# Laplace expansion of $1/r_{12}$ and the Slater radial integrals

## Premises and conventions

Atomic units are used: lengths are in units of the Bohr radius $a_0$ and energies in units of the hartree, $E_{\mathrm h}=e^2/(4\pi\varepsilon_0a_0)$. The repulsion of two electrons at $\mathbf r_1$ and $\mathbf r_2$ is then $1/r_{12}$, with $r_{12}=|\mathbf r_1-\mathbf r_2|$. The directions of the two vectors are $\Omega_i=(\theta_i,\varphi_i)$, and $\gamma$ is the angle between them. The smaller of the radii $r_1,r_2$ is $r_<$, the larger is $r_>$, and $t=r_</r_>$.

The Legendre polynomial $P_k(x)$ is the polynomial solution of

$$\frac{d}{dx}\left[(1-x^2)\frac{dP_k}{dx}\right]+k(k+1)P_k=0,\qquad P_k(1)=1. \tag{1}$$

The spherical harmonics $Y_{lm}$ are orthonormal on the unit sphere and carry the Condon–Shortley phase, with $Y_{lm}^*=(-1)^mY_{l,-m}$ and $Y_{l0}=\sqrt{(2l+1)/4\pi}\,P_l(\cos\theta)$. For fixed $l$ they span the eigenspace of the angular Laplacian with eigenvalue $-l(l+1)$. The indexes $l,m$ label orbitals, and $k,q$ label the terms of the expansion.

Each orbital is bounded, normalised and of central-field form,

$$\psi_a(\mathbf r)=\frac{u_a(r)}{r}\,Y_{l_am_a}(\Omega),\qquad \int_0^\infty u_a^2\,dr=1, \tag{2}$$

with a real radial function $u_a$ shared by all orbitals of a subshell. Two-electron integrals are written

$$\langle ab|cd\rangle=\iint\psi_a^*(\mathbf r_1)\,\psi_b^*(\mathbf r_2)\,\frac1{r_{12}}\,\psi_c(\mathbf r_1)\,\psi_d(\mathbf r_2)\,d^3r_1\,d^3r_2 .$$

## Statement

**Laplace expansion.** For positive radii $r_1\ne r_2$,

$$\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}\,P_k(\cos\gamma)
=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}\,\frac{4\pi}{2k+1}\sum_{q=-k}^{k}Y_{kq}^*(\Omega_1)\,Y_{kq}(\Omega_2). \tag{3}$$

At fixed radii the series in $k$ converges absolutely and uniformly in the angles. The remainder $\Delta_n$ after the term $k=n$ obeys

$$|\Delta_n|\le\frac{t^{\,n+1}}{r_>(1-t)}. \tag{4}$$

**Reduction to radial integrals.** For orbitals of the form (2),

$$\langle ab|cd\rangle=\delta_{m_a+m_b,\,m_c+m_d}\sum_k c^k(a,c)\,c^k(d,b)\,R^k(ab,cd), \tag{5}$$

where the Slater radial integrals and the angular coefficients are

$$R^k(ab,cd)=\int_0^\infty\!\!\int_0^\infty u_a(r_1)u_c(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,u_b(r_2)u_d(r_2)\,dr_1\,dr_2, \tag{6}$$

$$c^k(a,c)=\sqrt{\frac{4\pi}{2k+1}}\int Y_{l_am_a}^*\,Y_{k,\,m_a-m_c}\,Y_{l_cm_c}\,d\Omega . \tag{7}$$

The coefficient is defined as zero when $|m_a-m_c|>k$. The sum in (5) has finitely many nonzero terms. With

$$F^k(a,b)=R^k(ab,ab),\qquad G^k(a,b)=R^k(ab,ba),$$

the direct integral $J_{ab}=\langle ab|ab\rangle$ and the exchange integral $K_{ab}=\langle ab|ba\rangle$ are

$$J_{ab}=\sum_k c^k(a,a)\,c^k(b,b)\,F^k(a,b),\qquad K_{ab}=\sum_k\left[c^k(a,b)\right]^2G^k(a,b). \tag{8}$$

**Hydrogenic values.** For the eigenfunctions of $-\tfrac12\nabla^2-Z/r$ with nuclear charge $Z>0$, in hartree,

$$F^0(1s,1s)=\frac{5Z}{8},\qquad F^0(2p,2p)=\frac{93Z}{2^9},\qquad F^2(2p,2p)=\frac{45Z}{2^9}, \tag{9}$$

$$G^1(1s,2p)=\frac{7\cdot2^4}{3^7}\,Z. \tag{10}$$

## Proof

### 1. The Legendre series

Put $x=\cos\gamma$. The law of cosines gives $r_{12}^2=r_>^2(1-2xt+t^2)$, so that

$$\frac1{r_{12}}=\frac{g(x,t)}{r_>},\qquad g(x,t)=(1-2xt+t^2)^{-1/2},$$

with $0<t<1$ because the radii are positive and unequal. The quadratic factorises as $(1-te^{i\gamma})(1-te^{-i\gamma})$. The binomial series

$$(1-z)^{-1/2}=\sum_{j=0}^\infty w_jz^j,\qquad w_j=\frac1{4^j}\binom{2j}{j}>0,$$

converges absolutely for $|z|<1$, so the series for the two factors may be multiplied and ordered by powers of $t$:

$$g(x,t)=\sum_{k=0}^\infty h_k(x)\,t^k,\qquad h_k(\cos\gamma)=\sum_{j=0}^kw_jw_{k-j}\cos\left[(k-2j)\gamma\right]. \tag{11}$$

The imaginary parts have cancelled between the terms $j$ and $k-j$. The cosine of an integer multiple of $\gamma$ is a polynomial in $\cos\gamma$, so $h_k$ is a polynomial in $x$.

At $x=1$ the function $g$ equals $1/(1-t)$, which gives $h_k(1)=1$. All weights $w_jw_{k-j}$ are positive and no cosine exceeds 1 in magnitude. Therefore

$$|h_k(x)|\le h_k(1)=1\qquad(-1\le x\le1). \tag{12}$$

To identify $h_k$, use the derivatives $\partial_xg=tg^3$ and $\partial_tg=(x-t)g^3$. A second differentiation gives

$$\partial_x\left[(1-x^2)\,\partial_xg\right]=-2xt\,g^3+3t^2(1-x^2)\,g^5,$$

$$t\,\partial_t^2(tg)=(2xt-3t^2)\,g^3+3t^2(x-t)^2g^5 .$$

Since $(1-x^2)+(x-t)^2=g^{-2}$, the two right-hand sides add to zero:

$$\partial_x\left[(1-x^2)\,\partial_xg\right]+t\,\partial_t^2(tg)=0 .$$

The function $g$ is smooth near $t=0$, so its Taylor coefficients in $t$ may be taken before or after differentiating in $x$. The operator $t\,\partial_t^2\,t$ multiplies $t^k$ by $k(k+1)$, and the coefficient of $t^k$ is therefore Legendre's equation (1) for $h_k$. At $x=1$ that equation has a regular singular point with a double exponent zero, so its solutions regular there are multiples of one function. Together with $h_k(1)=1$ this gives $h_k=P_k$, which proves the first form of (3).

By (12), the $k$th term of the series is at most $t^k/r_>$ in magnitude, whatever the angles. The Weierstrass comparison test then gives absolute and uniform convergence. Summing the geometric bound from $k=n+1$ to infinity gives (4).

Cutting the series (3) off after the term $k=n$ gives the partial sums plotted against $\gamma$ for $n=1$, 2 and 4, together with the exact $r_>/r_{12}$, at the fixed ratio $t=1/2$. The term $k=0$ alone is independent of the angle, and the higher terms build up the peak at $\gamma=0$, where the electrons are closest. The error is largest there: every $P_k$ equals 1, so (4) holds with equality and each further term halves the remainder.

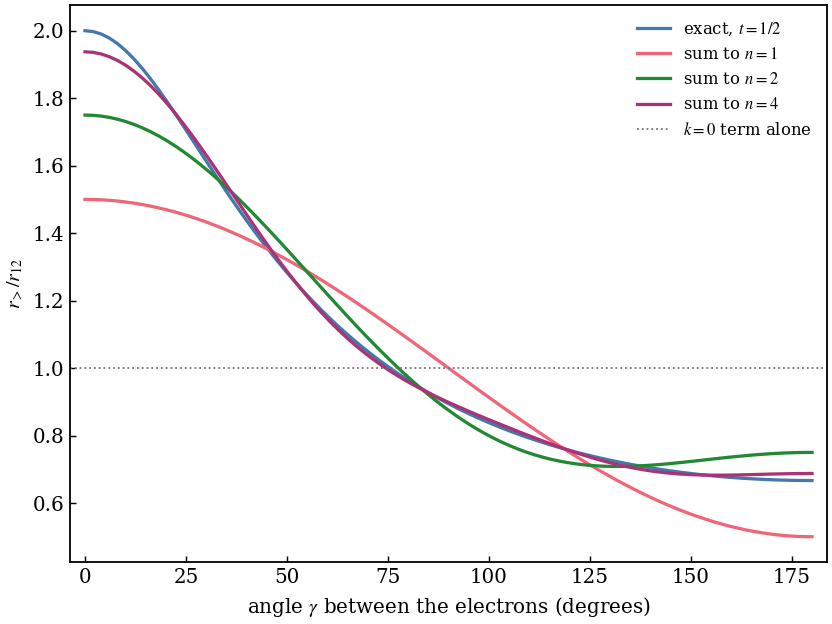

### 2. The addition theorem

Hold $\Omega_2$ fixed and introduce a rotated frame whose polar axis points along $\Omega_2$. In this frame the direction $\Omega_1$ has polar angle $\gamma$ and some azimuth $\chi$, and

$$P_k(\cos\gamma)=\sqrt{\frac{4\pi}{2k+1}}\;Y_{k0}(\gamma,\chi).$$

The angular Laplacian is invariant under rotations, so the harmonics of degree $k$ in the two frames span the same space. As a function of $\Omega_1$, $P_k(\cos\gamma)$ therefore has the expansion

$$P_k(\cos\gamma)=\sum_{q=-k}^k\alpha_q\,Y_{kq}(\Omega_1),\qquad \alpha_q=\int Y_{kq}^*(\Omega_1)\,P_k(\cos\gamma)\,d\Omega_1 .$$

Let $f$ be any function in this space, and expand it in the rotated frame as $f=\sum_\mu f_\mu Y_{k\mu}(\gamma,\chi)$. The harmonics with $\mu\ne0$ contain the factor $\sin^{|\mu|}\gamma$ and vanish at the pole $\gamma=0$, which is the direction $\Omega_2$. Hence

$$f(\Omega_2)=\sqrt{\frac{2k+1}{4\pi}}\;f_0 .$$

The element of solid angle is also invariant under rotations, so orthonormality in the rotated frame gives

$$\int f(\Omega_1)\,P_k(\cos\gamma)\,d\Omega_1=\sqrt{\frac{4\pi}{2k+1}}\;f_0=\frac{4\pi}{2k+1}\,f(\Omega_2).$$

The function $Y_{kq}^*=(-1)^qY_{k,-q}$ belongs to the space. Choosing it for $f$ yields $\alpha_q=4\pi Y_{kq}^*(\Omega_2)/(2k+1)$, and thus

$$P_k(\cos\gamma)=\frac{4\pi}{2k+1}\sum_{q=-k}^kY_{kq}(\Omega_1)\,Y_{kq}^*(\Omega_2). \tag{13}$$

The left side is real, so the complex conjugation may be placed on either factor. Inserting (13) in the Legendre series proves the second form of (3).

### 3. Separation of the two-electron integral

The order of integration must first be justified. For fixed $\mathbf r_1$, split the integral over $\mathbf r_2$ at $r_{12}=1$. The integral of $1/r_{12}$ over the inner ball is $2\pi$. Outside it $1/r_{12}\le1$, and the Cauchy–Schwarz inequality bounds the integral of $|\psi_b\psi_d|$ by 1. Hence

$$\int\frac{|\psi_b\psi_d|}{r_{12}}\,d^3r_2\le2\pi\sup|\psi_b\psi_d|+1 .$$

This bound is finite and independent of $\mathbf r_1$, and $|\psi_a\psi_c|$ is integrable. The six-dimensional integral therefore converges absolutely, and Fubini's theorem allows the angles to be integrated first.

The set $r_1=r_2$ has measure zero and does not contribute. At every other pair of positive radii the series (3) converges uniformly in the angles and may be integrated term by term. With the conjugation placed as in (13), the term $(k,q)$ has the angular factor

$$\frac{4\pi}{2k+1}\int Y_{l_am_a}^*Y_{kq}Y_{l_cm_c}\,d\Omega_1\;\left[\int Y_{l_dm_d}^*Y_{kq}Y_{l_bm_b}\,d\Omega_2\right]^* .$$

Each $Y_{lm}$ is $e^{im\varphi}$ times a real function of $\theta$. The first integral thus vanishes unless $q=m_a-m_c$, the second vanishes unless $q=m_d-m_b$, and both are real. The two conditions are compatible when $m_a+m_b=m_c+m_d$. In that case the sum over $q$ reduces to $c^k(a,c)\,c^k(d,b)$.

Gaunt's formula for the integral of three spherical harmonics expresses (7) through Wigner $3j$ symbols:

$$c^k(a,c)=(-1)^{m_a}\sqrt{(2l_a+1)(2l_c+1)}
\begin{pmatrix}l_a&k&l_c\\0&0&0\end{pmatrix}
\begin{pmatrix}l_a&k&l_c\\-m_a&m_a-m_c&m_c\end{pmatrix}. \tag{14}$$

The first symbol vanishes unless

$$|l_a-l_c|\le k\le l_a+l_c\quad\text{and}\quad l_a+k+l_c\ \text{is even}. \tag{15}$$

The angular integration therefore leaves a finite sum over $k$, and the radial integration can be done on each term. The volume factors $r_1^2r_2^2$ cancel the factors $1/r$ of the four orbitals, leaving (6). Each such integral is finite, because its kernel is at most $1/r_1$ and each $u(r)/r$ is bounded. This proves (5).

### 4. Direct and exchange integrals

Setting $c=a$ and $d=b$ in (5) gives the first formula of (8), and setting $c=b$ and $d=a$ gives the second. The Kronecker delta equals 1 in both cases. By (15), the direct integral involves even $k$ with $0\le k/2\le\min(l_a,l_b)$. The exchange integral involves $k=|l_a-l_b|,\ |l_a-l_b|+2,\ \dots,\ l_a+l_b$. Since $Y_{00}=1/\sqrt{4\pi}$, normalisation gives $c^0(a,a)=1$, so $F^0$ enters every direct integral with coefficient 1.

Let $\phi_a$ and $\phi_b$ be orthonormal spin orbitals with spatial parts (2) and spin projections $\sigma_a,\sigma_b$. Their normalised determinant is

$$\Psi=\frac1{\sqrt2}\left[\phi_a(1)\phi_b(2)-\phi_b(1)\phi_a(2)\right].$$

The expectation value of $1/r_{12}$ has four terms. The operator is symmetric in the two electrons, so the two diagonal terms each give $J_{ab}/2$. It does not act on spin, so the two cross terms each give $-K_{ab}/2$ for equal spin projections and zero for opposite ones. Thus

$$\left\langle\Psi\left|\frac1{r_{12}}\right|\Psi\right\rangle=J_{ab}-\delta_{\sigma_a\sigma_b}K_{ab}. \tag{16}$$

For a determinant of more than two orthonormal spin orbitals, the Slater–Condon rule gives the sum of (16) over all occupied pairs. The repulsion energy of any determinant built from orbitals (2) is therefore a finite linear combination of the $F^k$ and $G^k$.

### 5. A closed form for the radial integral

In $F^k(a,a)$ both electrons carry the radial product $u_a^2$, and in $G^k(a,b)$ both carry $u_au_b$. Suppose that this common product is

$$\rho(r)=A\,r^\nu e^{-\beta r},$$

with $\beta>0$ and an integer $\nu\ge k+1$. The integrand of (6) is symmetric in $r_1$ and $r_2$, so the integral is twice the contribution of the region $r_2<r_1$. There put $r_1=r$ and $r_2=tr$, so that $dr_2=r\,dt$ and the kernel is $t^k/r$:

$$\frac{R^k}{2}=A^2\int_0^1dt\;t^{\nu+k}\int_0^\infty dr\;r^{2\nu}e^{-\beta(1+t)r}
=\frac{(2\nu)!\,A^2}{\beta^{2\nu+1}}\int_0^1\frac{t^{\nu+k}}{(1+t)^{2\nu+1}}\,dt .$$

The second equality uses Euler's integral for the factorial. Now substitute $s=t/(1+t)$, for which $t=s/(1-s)$, $1+t=1/(1-s)$ and $dt=ds/(1-s)^2$. The result is

$$R^k=\frac{2\,(2\nu)!\,A^2}{\beta^{2\nu+1}}\int_0^{1/2}s^{\nu+k}(1-s)^{\nu-k-1}\,ds. \tag{17}$$

The condition $\nu\ge k+1$ makes the remaining integrand a polynomial.

### 6. The hydrogenic integrals

The normalised hydrogenic radial functions are

$$u_{1s}=2Z^{3/2}\,r\,e^{-Zr},\qquad u_{2p}=\frac{Z^{5/2}}{2\sqrt6}\,r^2e^{-Zr/2}. \tag{18}$$

**The $1s$ subshell.** The product $u_{1s}^2$ has $A=4Z^3$, $\nu=2$ and $\beta=2Z$. The prefactor in (17) is $2\cdot4!\,(4Z^3)^2/(2Z)^5=24Z$, and (15) restricts $k$ to 0. Then

$$F^0(1s,1s)=24Z\int_0^{1/2}s^2(1-s)\,ds=24Z\left(\frac1{24}-\frac1{64}\right)=\frac{5Z}{8}.$$

**The $2p$ subshell.** The product $u_{2p}^2$ has $A=Z^5/4!$, $\nu=4$ and $\beta=Z$. The prefactor is $2\cdot8!\,Z/(4!)^2$, and (15) allows $k=0$ and $k=2$. For $k=0$ the integrand is $s^4(1-s)^3=s^4-3s^5+3s^6-s^7$, so

$$F^0(2p,2p)=\frac{2\cdot8!\,Z}{(4!)^2}\left(\frac1{5\cdot2^5}-\frac3{6\cdot2^6}+\frac3{7\cdot2^7}-\frac1{8\cdot2^8}\right)=\frac{93Z}{2^9}.$$

For $k=2$ the integrand is $s^6(1-s)$, so

$$F^2(2p,2p)=\frac{2\cdot8!\,Z}{(4!)^2}\left(\frac1{7\cdot2^7}-\frac1{8\cdot2^8}\right)=\frac{45Z}{2^9}.$$

**Exchange between $1s$ and $2p$.** The product $u_{1s}u_{2p}$ has $A=Z^4/\sqrt6$, $\nu=3$ and $\beta=3Z/2$. The prefactor is $2\cdot5!\,(2/3)^7Z$, and (15) restricts $k$ to 1. The integrand is $s^4(1-s)$, so

$$G^1(1s,2p)=2\cdot5!\left(\frac23\right)^7Z\left(\frac1{5\cdot2^5}-\frac1{6\cdot2^6}\right)=\frac{7\cdot2^4}{3^7}\,Z .$$

This completes the proof of (9) and (10).

## Consequence for two equivalent $p$ electrons

Label the three orbitals of a $p$ subshell by $m$, and let $x$ now denote $\cos\theta$. With $P_2=(3x^2-1)/2$, the definition (7) gives

$$c^2(0,0)=\frac32\int_{-1}^1x^2P_2\,dx=\frac25,\qquad c^2(\pm1,\pm1)=\frac34\int_{-1}^1(1-x^2)P_2\,dx=-\frac15,$$

$$c^2(1,0)=\frac{3\sqrt3}{4}\int_{-1}^1x^2(1-x^2)\,dx=\frac{\sqrt3}{5}.$$

The coefficient $c^0(1,0)$ is zero by definition. The Pauli principle allows the terms $^3P$, $^1D$ and $^1S$, each once. The repulsion commutes with the total orbital angular momentum and the total spin. Restricted to the configuration $p^2$, it therefore has one eigenvalue $V$ for each term.

The determinant $(1{\uparrow},1{\downarrow})$ has total projections $M_L=2$ and $M_S=0$, so it belongs to $^1D$. The determinant $(1{\uparrow},0{\uparrow})$ has $M_L=M_S=1$, so it belongs to $^3P$. Equations (8) and (16) give

$$V(^1D)=F^0+\frac1{25}F^2,\qquad V(^3P)=F^0-\frac2{25}F^2-\frac3{25}F^2=F^0-\frac15F^2 .$$

The subspace $M_L=M_S=0$ contains one state of each term. It is spanned by $(1{\uparrow},-1{\downarrow})$, $(-1{\uparrow},1{\downarrow})$ and $(0{\uparrow},0{\downarrow})$, whose diagonal elements add to $3F^0+\tfrac6{25}F^2$. The trace does not depend on the basis, so subtracting the two known eigenvalues leaves

$$V(^1S)=F^0+\frac25F^2 .$$

The integrand of $F^2$ is nonnegative and not identically zero, so $F^2>0$. Within this configuration the order is therefore $V(^3P)<V(^1D)<V(^1S)$, whatever the radial function.

## Numerical illustration: the ground state of Li⁺

Take two nonrelativistic electrons bound to a fixed point nucleus of charge $Z$:

$$H=-\frac12\nabla_1^2-\frac12\nabla_2^2-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_{12}} .$$

As trial state, take the determinant of two electrons with opposite spins in one $s$ orbital with $u=2\zeta^{3/2}re^{-\zeta r}$. This is the $1s$ function of (18) with an adjustable exponent $\zeta>0$ in place of $Z$. The kinetic energy and the nuclear attraction of each electron are

$$\frac12\int_0^\infty\left(\frac{du}{dr}\right)^2dr=\frac{\zeta^2}{2},\qquad -Z\int_0^\infty\frac{u^2}{r}\,dr=-Z\zeta .$$

The exchange term of (16) vanishes because the spins are opposite. By (15), the direct integral reduces to its term $k=0$, so the repulsion is $F^0(1s,1s)=5\zeta/8$. The expectation value of $H$ is

$$E(\zeta)=\zeta^2-2Z\zeta+\frac58\zeta=\left[\zeta-\left(Z-\frac5{16}\right)\right]^2-\left(Z-\frac5{16}\right)^2. \tag{19}$$

At $\zeta=Z$ the trial state is the ground state of $H$ without the repulsion, and $E(Z)=-Z^2+5Z/8$ is the energy to first order in $1/r_{12}$. The completed square shows that the minimum lies at

$$\zeta_*=Z-\frac5{16},\qquad E(\zeta_*)=-\left(Z-\frac5{16}\right)^2 .$$

For Li⁺ the nuclear charge is $Z$ = 3, and the terms of (19) take the following values.

| Quantity | $\zeta=Z$ | $\zeta=\zeta_*$ |
|---|---|---|
| Exponent $\zeta$ | 3 | 2.6875 |
| Kinetic energy $\zeta^2$ (hartree) | 9.0000 | 7.2227 |
| Nuclear attraction $-2Z\zeta$ (hartree) | -18.0000 | -16.1250 |
| Repulsion $F^0(1s,1s)$ (hartree) | 1.8750 | 1.6797 |
| Total energy $E$ (hartree) | -7.1250 | -7.2227 |
| Total energy $E$ (eV) | -193.88 | -196.54 |

Optimising the exponent reduces the repulsion from 51.02 eV to 45.71 eV. It lowers the total energy by 0.0977 hartree, or 2.66 eV.

By the Rayleigh–Ritz principle, the ground-state energy $E_0$ of $H$ is at most $E(\zeta_*)$. Since $1/r_{12}$ is positive, $E_0$ is at least the ground-state energy $-Z^2$ of the Hamiltonian without repulsion. Removing one electron leaves a hydrogenic ion, whose ground-state energy is $-Z^2/2$. The ionisation energy $I=-Z^2/2-E_0$ therefore satisfies

$$\left(Z-\frac5{16}\right)^2-\frac{Z^2}2\le I\le\frac{Z^2}2 .$$

For Li⁺ described by this Hamiltonian, the ionisation energy is at most 122.45 eV, and the single Slater integral $F^0(1s,1s)$ yields the lower bound 2.7227 hartree, or 74.09 eV.